# Minimal basis of bipolar harmonics for a three-body state

**Problem.** Two electrons at $\mathbf r_1$ and $\mathbf r_2$ move about a fixed nucleus of charge $Z$.

(a) Show that every bipolar harmonic of rank $L$ is a combination of $L+1$ or of $L$ fixed harmonics, according to its parity, with coefficients that are functions of $\cos\theta_{12}$.

(b) Show that the coefficients are unique and that no smaller set serves.

(c) Reduce the Schrödinger equation to coupled equations in $r_1$, $r_2$, $r_{12}$.

(d) Find the form of the double photoionisation amplitude of a ${}^1S^e$ state, and evaluate it for a model.

## 1. Premises and conventions

Write $\mathbf n_j=\mathbf r_j/r_j$, $u=\mathbf n_1\cdot\mathbf n_2=\cos\theta_{12}$ and $s=r_{12}=|\mathbf r_1-\mathbf r_2|$, so that $s^2=r_1^2+r_2^2-2r_1r_2u$. The lengths $r_1,r_2,s$ fix the triangle formed by the three bodies, and three further angles fix its orientation.

The spherical harmonics are orthonormal. They and the Clebsch–Gordan coefficients carry the Condon–Shortley phases. The spherical components of a vector are $v_0=v_z$ and $v_{\pm1}=\mp(v_x\pm iv_y)/\sqrt2$. The bipolar harmonics and their solid forms are

$$
\mathcal Y^{l_1l_2}_{LM}=\sum_{m_1,m_2}C^{LM}_{l_1m_1,l_2m_2}\,Y_{l_1m_1}(\mathbf n_1)\,Y_{l_2m_2}(\mathbf n_2),\qquad
\mathcal R^{l_1l_2}_{LM}=r_1^{l_1}r_2^{l_2}\,\mathcal Y^{l_1l_2}_{LM}, \tag{1}
$$

with the triangle condition $|l_1-l_2|\le L\le l_1+l_2$. Since $l_1+l_2-L$ is a non-negative integer, it defines two integers $\lambda$ and $\nu$ through

$$
l_1+l_2=L+\lambda+2\nu,\qquad \lambda\in\{0,1\},\quad \nu\ge0. \tag{2}
$$

Inversion of both vectors multiplies (1) by $(-1)^{l_1+l_2}=(-1)^{L+\lambda}$. Thus $\lambda=0$ labels the parity $(-1)^L$, and $\lambda=1$ the parity $(-1)^{L+1}$.

A *multiplet of rank $L$* is a set of $2L+1$ functions that transform like the $Y_{LM}$ under a common rotation of both vectors. Three standard facts are used.

**F1.** The bipolar harmonics are a complete orthonormal set for square-integrable functions of two directions. A multiplet of rank $L$ expands in the harmonics with the same $L$ and $M$, and the coefficients do not depend on $M$.

**F2.** The function $r^lY_{lm}$ is a homogeneous polynomial of degree $l$ in $x,y,z$, and it is harmonic, that is, its Laplacian vanishes. On the unit sphere a homogeneous polynomial of degree $l$ is a sum of spherical harmonics of ranks $l,l-2,\dots$ If the polynomial is harmonic, the ranks below $l$ are absent.

**F3.** A function of $r_1,r_2,s$ is invariant under rotations and commutes with the total angular momentum. A linear relation between multiplets with such coefficients, once proved for $M=L$, follows for every $M$ by applying the lowering operator.

F1 and F2 together give a fourth fact.

**F4.** A multiplet of rank $L$ whose members are polynomials, harmonic in each vector and homogeneous of degrees $l_1$ and $l_2$, is a constant multiple of $\mathcal R^{l_1l_2}_{LM}$.

## 2. The harmonics with $\nu=0$

For $\nu=0$ write the two ranks as $k$ and $k'=L+\lambda-k$. The triangle condition $|k-k'|\le L$ reads $\lambda/2\le k\le L+\lambda/2$. For integer $k$ this is

$$
k=\lambda,\lambda+1,\dots,L .
$$

There are therefore $L+1-\lambda$ such harmonics. To find their $M=L$ members, put

$$
\xi_j=x_j+iy_j,\qquad w=z_1\xi_2-z_2\xi_1 ,
$$

and use the two highest solid harmonics of rank $l$,

$$
r^lY_{ll}=N_l\,\xi^l,\qquad r^lY_{l,l-1}=-\sqrt{2l}\,N_l\,z\,\xi^{l-1},\qquad N_l=\frac{(-1)^l}{2^l\,l!}\sqrt{\frac{(2l+1)!}{4\pi}} .
$$

For $\lambda=0$ the sum (1) has the single term $m_1=k$, $m_2=k'$, with coefficient 1. Hence $\mathcal R^{kk'}_{LL}=N_kN_{k'}\,\xi_1^k\xi_2^{k'}$.

For $\lambda=1$ it has two terms, with $C^{LL}_{kk,\,k'\,k'-1}=\sqrt{k/(L+1)}$ and $C^{LL}_{k\,k-1,\,k'k'}=-\sqrt{k'/(L+1)}$. Hence

$$
\mathcal R^{kk'}_{LL}=N_kN_{k'}\sqrt{\frac{2kk'}{L+1}}\left(-z_2\,\xi_1^{k}\xi_2^{k'-1}+z_1\,\xi_1^{k-1}\xi_2^{k'}\right),
$$

and the bracket equals $w\,\xi_1^{k-1}\xi_2^{k'-1}$. Both cases are contained in

$$
\mathcal R^{kk'}_{LL}=K_kB_k,\qquad B_k=w^\lambda\,\xi_1^{k-\lambda}\,\xi_2^{L-k}. \tag{3}
$$

Here $K_k=N_kN_{k'}$ for $\lambda=0$ and $K_k=N_kN_{k'}\sqrt{2kk'/(L+1)}$ for $\lambda=1$. In the second case $k$ and $k'$ are at least 1, so no $K_k$ vanishes.

By F2 the polynomial $B_k$ is harmonic in each vector. It is homogeneous of degrees $k$ and $k'$, so Euler's theorem gives

$$
\mathbf r_1\cdot\nabla_1B_k=kB_k,\qquad \mathbf r_2\cdot\nabla_2B_k=k'B_k. \tag{4}
$$

The operator $\mathbf r_2\cdot\nabla_1$ turns $\xi_1$ into $\xi_2$, and it turns $w$ into $z_2\xi_2-z_2\xi_2=0$. Likewise $\mathbf r_1\cdot\nabla_2$ turns $\xi_2$ into $\xi_1$ and annihilates $w$. Therefore

$$
\mathbf r_2\cdot\nabla_1B_k=(k-\lambda)B_{k-1},\qquad \mathbf r_1\cdot\nabla_2B_k=(L-k)B_{k+1}. \tag{5}
$$

The first factor vanishes at $k=\lambda$ and the second at $k=L$, so neither operator leads out of the set.

## 3. Part (a): the reduction theorem

**Claim.** For every harmonic (1) there are polynomials $a_k(u)$ of degree at most $\nu$, independent of $M$, such that

$$
\boxed{\;\mathcal Y^{l_1l_2}_{LM}(\mathbf n_1,\mathbf n_2)=\sum_{k=\lambda}^{L}a_k(u)\,\mathcal Y^{k,\,L+\lambda-k}_{LM}(\mathbf n_1,\mathbf n_2)\;} \tag{6}
$$

The proof is by induction on $\nu$ at fixed $L$ and $\lambda$. For $\nu=0$ the harmonic is itself a member of the set on the right. Let $\nu\ge1$, and suppose the claim true for all smaller values.

**Step 1: choose a member of the set.** Put $k=l_1-\nu$ and $k'=l_2-\nu$. By (2), $k+k'=L+\lambda$, and

$$
2k=L+\lambda+(l_1-l_2).
$$

The triangle condition $|l_1-l_2|\le L$ gives $\lambda\le 2k\le 2L+\lambda$. So $k$ lies between $\lambda$ and $L$, and $\mathcal Y^{kk'}_{LM}$ belongs to the set.

**Step 2: multiply it by a scalar.** The product $(\mathbf r_1\cdot\mathbf r_2)^\nu\,\mathcal R^{kk'}_{LM}$ is a multiplet of rank $L$, because the first factor is invariant. It is a polynomial, homogeneous of degree $k+\nu=l_1$ in $\mathbf r_1$ and of degree $k'+\nu=l_2$ in $\mathbf r_2$. By F2 its restriction to unit vectors contains the ranks $l_1-2\sigma$ and $l_2-2\tau$, with integers $\sigma,\tau\ge0$. By F1 it is then a finite sum of bipolar harmonics with these ranks. Restoring the lengths by homogeneity gives

$$
(\mathbf r_1\cdot\mathbf r_2)^\nu\,\mathcal R^{kk'}_{LM}=\sum_{\sigma,\tau\ge0}c_{\sigma\tau}\,(\mathbf r_1\cdot\mathbf r_1)^\sigma(\mathbf r_2\cdot\mathbf r_2)^\tau\,\mathcal R^{l_1-2\sigma,\,l_2-2\tau}_{LM}. \tag{7}
$$

The sum runs over the pairs of ranks that obey the triangle condition, and the constants $c_{\sigma\tau}$ do not depend on $M$.

**Step 3: show that $c_{00}\ne0$.** Both sides of (7) are polynomials in six Cartesian coordinates. Polynomials that agree for all real arguments have equal coefficients, so they also agree for complex arguments. Take $M=L$ and

$$
\mathbf r_1=(1,-i,0),\qquad \mathbf r_2=(0,-i,1).
$$

For these vectors $\mathbf r_1\cdot\mathbf r_1=\mathbf r_2\cdot\mathbf r_2=0$, which removes every term on the right except the one with $\sigma=\tau=0$. On the left,

$$
\mathbf r_1\cdot\mathbf r_2=-1,\qquad \xi_1=2,\qquad \xi_2=1,\qquad w=-2 .
$$

By (3) the left side equals $(-1)^{\nu+\lambda}\,2^kK_k$, which is not zero. The remaining term on the right is therefore not zero, and $c_{00}\ne0$.

**Step 4: solve for the leading term.** Return to real unit vectors and divide (7) by $c_{00}$:

$$
\mathcal Y^{l_1l_2}_{LM}=\frac1{c_{00}}\Big[u^\nu\,\mathcal Y^{kk'}_{LM}-\sum_{\sigma+\tau\ge1}c_{\sigma\tau}\,\mathcal Y^{l_1-2\sigma,\,l_2-2\tau}_{LM}\Big].
$$

Each harmonic in the sum has the same $L$ and $\lambda$, and $\nu-\sigma-\tau$ in place of $\nu$. By the induction hypothesis it has the form (6), with polynomials of degree below $\nu$. The first term has that form with degree $\nu$. This proves the claim.

For parity $(-1)^L$ the set thus consists of the $L+1$ harmonics whose ranks add up to $L$. For parity $(-1)^{L+1}$ it consists of the $L$ harmonics whose ranks add up to $L+1$. For $L=0$, $\lambda=1$ the set is empty, in agreement with the triangle condition, which then forces $l_1=l_2$ and even parity.

### One example of each parity

Take $L=2$ and $\nu=1$. The product rule, with (4) and (5), gives

$$
\nabla_1^2\big[(\mathbf r_1\cdot\mathbf r_2)B_k\big]=2(k-\lambda)B_{k-1},\qquad \nabla_1^2\big(r_1^2B_k\big)=(4k+6)B_k,
$$

$$
\nabla_2^2\big[(\mathbf r_1\cdot\mathbf r_2)B_k\big]=2(L-k)B_{k+1},\qquad \nabla_2^2\big(r_2^2B_k\big)=(4k'+6)B_k .
$$

It follows that the polynomials

$$
(\mathbf r_1\cdot\mathbf r_2)B_1-\tfrac13\big(r_1^2B_0+r_2^2B_2\big)\quad(\lambda=0),\qquad
(\mathbf r_1\cdot\mathbf r_2)B_2-\tfrac15\,r_1^2B_1\quad(\lambda=1)
$$

are harmonic in both vectors. By F4 they are multiples of $\mathcal R^{22}_{22}$ and $\mathcal R^{32}_{22}$. To convert the $B_k$ into harmonics, use $K_0=K_2=\sqrt{5/6}\,K_1$ in the first case and $K_1=K_2$ in the second.

The overall constants follow from putting $\mathbf n_2$ along the $z$ axis. There $\xi_2=0$ and $Y_{lm}(\mathbf n_2)=\delta_{m0}\sqrt{(2l+1)/4\pi}$. With $C^{22}_{22,20}=\sqrt{2/7}$ one finds $\mathcal Y^{22}_{22}=\sqrt{10/7}\,\mathcal Y^{20}_{22}$ in this configuration. With $C^{22}_{32,20}=-\sqrt{5/14}$, $C^{22}_{22,10}=\sqrt{2/3}$ and $Y_{32}(\mathbf n_1)=\sqrt7\,u\,Y_{22}(\mathbf n_1)$ one finds $\mathcal Y^{32}_{22}=-\tfrac52u\,\mathcal Y^{21}_{22}$. Hence, for all directions and by F3 for all $M$,

$$
\mathcal Y^{22}_{2M}=\sqrt{\tfrac{10}7}\,\big(\mathcal Y^{20}_{2M}+\mathcal Y^{02}_{2M}\big)-5\sqrt{\tfrac37}\,u\,\mathcal Y^{11}_{2M},\qquad
\mathcal Y^{32}_{2M}=-\tfrac52\,u\,\mathcal Y^{21}_{2M}+\tfrac12\,\mathcal Y^{12}_{2M}.
$$

## 4. Part (b): uniqueness and minimality

Fix a triangle that is not collinear, so that $r_1r_2\sin\theta_{12}\ne0$. Suppose that $\sum_kg_kB_k=0$ for all its orientations, with numbers $g_k$ that may depend on the triangle. Consider the orientations

$$
\mathbf n_1=\big(\sin(\beta+\theta_{12}),\,0,\,\cos(\beta+\theta_{12})\big),\qquad \mathbf n_2=(\sin\beta,\,0,\,\cos\beta),\qquad 0<\beta<\pi .
$$

For them

$$
w=-r_1r_2\sin\theta_{12},\qquad \xi_2=r_2\sin\beta,\qquad t\equiv\frac{\xi_1}{\xi_2}=\frac{r_1}{r_2}\big(\cos\theta_{12}+\sin\theta_{12}\cot\beta\big).
$$

Neither $w$ nor $\xi_2$ vanishes, and by (3)

$$
\sum_{k=\lambda}^Lg_kB_k=w^\lambda\,\xi_2^{L-\lambda}\sum_{k=\lambda}^Lg_k\,t^{\,k-\lambda}. \tag{8}
$$

As $\beta$ runs from $0$ to $\pi$, $t$ takes every real value. A polynomial that vanishes for every real $t$ has zero coefficients, so all $g_k$ vanish. The $B_k$ are therefore linearly independent functions of the orientation.

Two consequences follow. First, the difference of two expansions (6) of one harmonic has zero coefficients for $-1<u<1$, so the polynomials $a_k$ are unique. Second, at fixed $\theta_{12}$ any coefficients that depend on $u$ are constants, and the harmonics of given $L$, $M=L$ and parity span a space of dimension $L+1-\lambda$. Fewer functions cannot span this space, so the basis is minimal.

## 5. Part (c): the coupled equations

Use atomic units, an infinitely heavy nucleus and the non-relativistic, spin-independent Hamiltonian

$$
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+V,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1s .
$$

It commutes with rotations and with inversion, so states can be labelled by $L$, $M$ and $\lambda$. It suffices to treat $M=L$, since the lowering operator gives the other members. Assume that the wave function $\Psi$ is twice continuously differentiable away from the singularities of $V$, and that its expansion in bipolar harmonics converges there pointwise.

**Step 1: form of the state.** Fix a non-collinear triangle. By (6) every partial sum of the expansion, as a function of the orientation, lies in the space spanned by the $B_k$. A finite-dimensional space of functions is closed under pointwise limits, so

$$
\Psi=\sum_{k=\lambda}^Lg_k(r_1,r_2,s)\,B_k. \tag{9}
$$

Writing (8) for $L+1-\lambda$ distinct values of $\beta$ gives an invertible Vandermonde system for the $g_k$. They are therefore as smooth as $\Psi$ on non-collinear triangles.

**Step 2: derivatives of a scalar function.** Let $\partial_1,\partial_2,\partial_s$ denote derivatives with respect to $r_1,r_2,s$. For a function $g(r_1,r_2,s)$ the chain rule gives

$$
\nabla_1g=\frac{\mathbf r_1}{r_1}\,\partial_1g+\frac{\mathbf r_1-\mathbf r_2}{s}\,\partial_sg,\qquad
\nabla_2g=\frac{\mathbf r_2}{r_2}\,\partial_2g+\frac{\mathbf r_2-\mathbf r_1}{s}\,\partial_sg .
$$

Take the divergences, and use $2\,\mathbf r_1\cdot(\mathbf r_1-\mathbf r_2)=r_1^2-r_2^2+s^2$ and its counterpart with the labels exchanged. Then $(\nabla_1^2+\nabla_2^2)g=\Delta_0g$, where

$$
\Delta_0=\partial_1^2+\frac2{r_1}\partial_1+\partial_2^2+\frac2{r_2}\partial_2+2\partial_s^2+\frac4s\partial_s
+\frac{r_1^2-r_2^2+s^2}{r_1s}\,\partial_1\partial_s+\frac{r_2^2-r_1^2+s^2}{r_2s}\,\partial_2\partial_s .
$$

**Step 3: derivatives of one term.** Since $B_k$ is harmonic, $\nabla_j^2(gB_k)=B_k\nabla_j^2g+2\,\nabla_jg\cdot\nabla_jB_k$. Equations (4) and (5) give the cross terms:

$$
\nabla_1g\cdot\nabla_1B_k=\frac k{r_1}\,\partial_1g\,B_k+\frac{\partial_sg}{s}\big[kB_k-(k-\lambda)B_{k-1}\big],
$$

$$
\nabla_2g\cdot\nabla_2B_k=\frac{k'}{r_2}\,\partial_2g\,B_k+\frac{\partial_sg}{s}\big[k'B_k-(L-k)B_{k+1}\big].
$$

Add them and use $k+k'=L+\lambda$. For an energy $E$ the result is

$$
(H-E)(gB_k)=(h_kg)\,B_k+\frac{\partial_sg}{s}\big[(k-\lambda)B_{k-1}+(L-k)B_{k+1}\big],
$$

$$
h_k=-\tfrac12\Delta_0-\frac k{r_1}\partial_1-\frac{L+\lambda-k}{r_2}\partial_2-\frac{L+\lambda}{s}\partial_s+V-E .
$$

**Step 4: collect coefficients.** Sum over the terms of (9). The function $B_k$ receives contributions from $g_k$, from $g_{k+1}$ with the factor $k+1-\lambda$, and from $g_{k-1}$ with the factor $L-k+1$. By part (b), $(H-E)\Psi=0$ requires the coefficient of each $B_k$ to vanish:

$$
\boxed{\;h_kg_k+\frac1s\,\partial_s\big[(k+1-\lambda)\,g_{k+1}+(L-k+1)\,g_{k-1}\big]=0\;} \tag{10}
$$

Here $k=\lambda,\dots,L$ and $g_{\lambda-1}=g_{L+1}=0$. These are $L+1-\lambda$ coupled equations in three variables, on the domain $|r_1-r_2|<s<r_1+r_2$. No partial wave has been dropped in deriving them.

**Step 5: exchange symmetry.** Exchange of the electrons reverses the sign of $w$ and swaps $\xi_1$ with $\xi_2$. It therefore turns $B_k$ into $(-1)^\lambda B_{k'}$. The Pauli principle requires the spatial function for total spin $S$ to take the factor $(-1)^S$. By uniqueness of the coefficients,

$$
g_{k'}(r_1,r_2,s)=(-1)^{S+\lambda}\,g_k(r_2,r_1,s). \tag{11}
$$

## 6. Part (d): double photoionisation

Take the Hamiltonian of Section 5, an initial ${}^1S^e$ state $\Psi_0$ of energy $E_0$, and a photon of energy $\omega$ with $E=E_0+\omega>0$. Treat the field to first order in the electric dipole approximation. By (9) with $L=0$, $\Psi_0$ is a function of $r_1,r_2,s$.

### The first-order wave function

For circular polarisation about the $z$ axis, with the field strength absorbed in the normalisation, the first-order function obeys $(H-E)\Psi=-(\xi_1+\xi_2)\Psi_0$. The source has $L=M=1$, $\lambda=0$ and $S=0$, and it equals $-(B_1+B_0)\Psi_0$. The solution of this symmetry is $\Psi=g_1\xi_1+g_0\xi_2$. Adding the source to (10) and using (11) leaves

$$
h_1g_1+\frac1s\,\partial_sg_0=-\Psi_0,\qquad g_0(r_1,r_2,s)=g_1(r_2,r_1,s).
$$

The equation for $k=0$ is the image of this one under exchange, so one function of three variables determines the ${}^1P^o$ wave.

### The coefficients for $L=1$ and odd parity

The triangle condition and odd parity allow the pairs $(l,l-1)$ and $(l-1,l)$ with $l\ge1$. By the addition theorem, $r_1^lr_2^lP_l(u)$ is an invariant polynomial that is harmonic in both vectors; $P_l$ is the Legendre polynomial. Its gradient with respect to $\mathbf r_2$ is a vector, harmonic in both, of degrees $l$ and $l-1$. By F4 its spherical components are proportional to $\mathcal R^{l,l-1}_{1M}$.

Since $\nabla_2u=(\mathbf n_1-u\,\mathbf n_2)/r_2$, the gradient at unit lengths is

$$
lP_l\,\mathbf n_2+P_l'\,(\mathbf n_1-u\,\mathbf n_2)=P_l'\,\mathbf n_1-P_{l-1}'\,\mathbf n_2 ,
$$

where a prime on $P_l$ means $d/du$ and the recurrence $uP_l'-lP_l=P_{l-1}'$ has been used.

To fix the constant, put both directions along $z$ and take $M=0$. The gradient then has the component $lP_l(1)=l$. With $C^{10}_{l0,\,l-1\,0}=(-1)^{l-1}\sqrt{3l/(4l^2-1)}$, the harmonic (1) has the value $(-1)^{l-1}\sqrt{3l}/4\pi$. Therefore

$$
\mathcal Y^{l,l-1}_{1M}=\kappa_l\big[P_l'(u)\,\mathbf n_1-P_{l-1}'(u)\,\mathbf n_2\big]_M,\qquad \kappa_l=\frac{(-1)^{l-1}}{4\pi}\sqrt{\frac3l}. \tag{12}
$$

This is (6) written out, because $\mathcal Y^{10}_{1M}=\kappa_1(\mathbf n_1)_M$ and $\mathcal Y^{01}_{1M}=\kappa_1(\mathbf n_2)_M$. Interchanging the two ranks in a Clebsch–Gordan coefficient gives the factor $(-1)^{l_1+l_2-L}$, here $+1$. So $\mathcal Y^{l-1,l}_{1M}$ is (12) with $\mathbf n_1$ and $\mathbf n_2$ exchanged.

### The amplitude

From here on $\mathbf n_1$ and $\mathbf n_2$ are the directions of the electron momenta $\mathbf p_1$ and $\mathbf p_2$, and $u$ is the cosine of the angle between them. Equations (6) and (12) hold for any two unit vectors. For a polarisation vector $\mathbf e$ the amplitude is

$$
A=\mathbf e\cdot\mathbf D,\qquad \mathbf D(\mathbf p_1,\mathbf p_2)=\big\langle\Psi^-_{\mathbf p_1\mathbf p_2}\big|\,\mathbf r_1+\mathbf r_2\,\big|\Psi_0\big\rangle ,
$$

where $\Psi^-$ is the singlet continuum state with incoming-wave boundary conditions.

The state $\Psi_0$ is invariant under rotations and inversion. The state $\Psi^-$ is unchanged when the same operation acts on both its momenta and its coordinates. A change of integration variables then shows that $\mathbf D$ rotates as a vector and changes sign when both momenta are reversed. Its components are thus a multiplet with $L=1$, $\lambda=0$, and F1 gives

$$
D_M=\sum_{l\ge1}\big[d_l\,\mathcal Y^{l,l-1}_{1M}+\tilde d_l\,\mathcal Y^{l-1,l}_{1M}\big]. \tag{13}
$$

The partial-wave amplitudes $d_l$ and $\tilde d_l$ depend on $p_1$, $p_2$ and $Z$. The singlet state is symmetric in the two momenta, so $\tilde d_l(p_1,p_2)=d_l(p_2,p_1)$. Assume that (13) converges pointwise. Insert (12) and collect the terms along each direction:

$$
\boxed{\;A=f_1\,\mathbf e\cdot\mathbf n_1+f_2\,\mathbf e\cdot\mathbf n_2\;} \tag{14}
$$

$$
f_1=\sum_{l\ge1}\kappa_l\big[d_lP_l'(u)-\tilde d_lP_{l-1}'(u)\big],\qquad
f_2=\sum_{l\ge1}\kappa_l\big[\tilde d_lP_l'(u)-d_lP_{l-1}'(u)\big]. \tag{15}
$$

By part (b) these two series converge for $-1<u<1$; for a finite sum (13), equations (14) and (15) hold at $u=\pm1$ as well. They obey $f_2(p_1,p_2,u)=f_1(p_2,p_1,u)$. The form (14) is the same for every $Z$, since the charge enters through $d_l$ and $\tilde d_l$.

At equal energies $f_1=f_2$, and $A=f_1\,\mathbf e\cdot(\mathbf n_1+\mathbf n_2)$. Each term of (13) is then proportional to $\mathbf n_1+\mathbf n_2$, so the amplitude vanishes for back-to-back emission, for every $Z$ and every polarisation.

For linear polarisation along $z$, $A=D_0$. The average of $|A|^2$ over the orientations of the pair at fixed $u$ is $\mathbf D^*\cdot\mathbf D/3$. Integration over both directions supplies the measure $8\pi^2\,du$. The distribution in $u$ is therefore

$$
W(u)=\frac{8\pi^2}{3}\Big[|f_1|^2+|f_2|^2+2u\,\mathrm{Re}\,(f_1^*f_2)\Big].
$$

The orthonormality of the harmonics in (13) gives the same total in a second way:

$$
\int_{-1}^1W\,du=\sum_{l\ge1}\big(|d_l|^2+|\tilde d_l|^2\big). \tag{16}
$$

## 7. Numerical illustration

Consider a model of a two-electron ion of nuclear charge $Z$ at one unequal sharing of the energy. Assume the following real partial-wave amplitudes, in units of $d_1$, and assume that those with $l>3$ are zero. The results below belong to this model.

| $l$ | $d_l$ (assumed) | $\tilde d_l$ (assumed) |
|---|---|---|
| 1 | 1 | 0.5 |
| 2 | 0.6 | 0.4 |
| 3 | 0.2 | 0.1 |

With $P_0'=0$, $P_1'=1$, $P_2'=3u$ and $P_3'=(15u^2-3)/2$, equation (15) becomes

$$
f_1=\frac{\sqrt3}{4\pi}\Big[\Big(d_1+\frac{\tilde d_2}{\sqrt2}-\frac{\sqrt3}{2}d_3\Big)-\Big(\frac{3d_2}{\sqrt2}+\sqrt3\,\tilde d_3\Big)u+\frac{5\sqrt3}{2}\,d_3\,u^2\Big],
$$

and $f_2$ follows by exchanging $d_l$ with $\tilde d_l$. The six partial waves reduce to two quadratics with these coefficients:

| | $1$ | $u$ | $u^2$ |
|---|---|---|---|
| $f_1$ | 0.1529 | -0.1993 | 0.1194 |
| $f_2$ | 0.1155 | -0.1647 | 0.0597 |

Let $\mathbf e$ lie along $z$. Let electron 1 leave at the polar angle $\theta_1$ = 30° and azimuth zero, and electron 2 at $\theta_2$ = 100° and azimuth $\varphi$ = 120°. Then $u=\cos\theta_1\cos\theta_2+\sin\theta_1\sin\theta_2\cos\varphi$ equals -0.3966, which gives $f_1$ = 0.2508 and $f_2$ = 0.1902. The two-term formula (14) yields

$A=f_1\cos\theta_1+f_2\cos\theta_2$ = 0.1841.

The unreduced sum (13), evaluated from definition (1), contains 18 products of spherical harmonics. Its terms with $l=1,2,3$ contribute 0.1074, 0.0758 and 0.0009. Their total is 0.1841, in agreement with (14).

The integral of $W$ formed from the two quadratics is 1.820, and the sum of the squared amplitudes is 1.820, as (16) requires. The part of the integral with $u<0$ is the fraction 0.766 of the whole, so in this model more than half of the electron pairs leave at an obtuse mutual angle.

Compared with the distribution from the $l=1$ terms alone, which rises linearly with $u$ and favours acute angles, the full $W(u)$ of the model has its weight on the obtuse side. The figure shows both, together with the sum (15) cut off after $l=2$, all for the assumed amplitudes of the table. The $l=2$ terms already put the maximum at $u<0$, and the $l=3$ terms raise it and move it further towards back-to-back emission, where $W(-1)$ = 0.46 is not zero because $f_1\ne f_2$ at this unequal sharing.

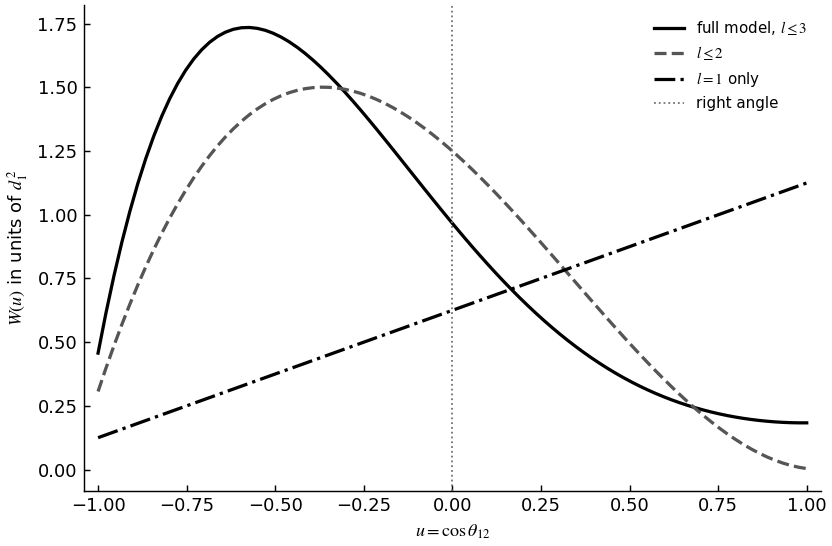

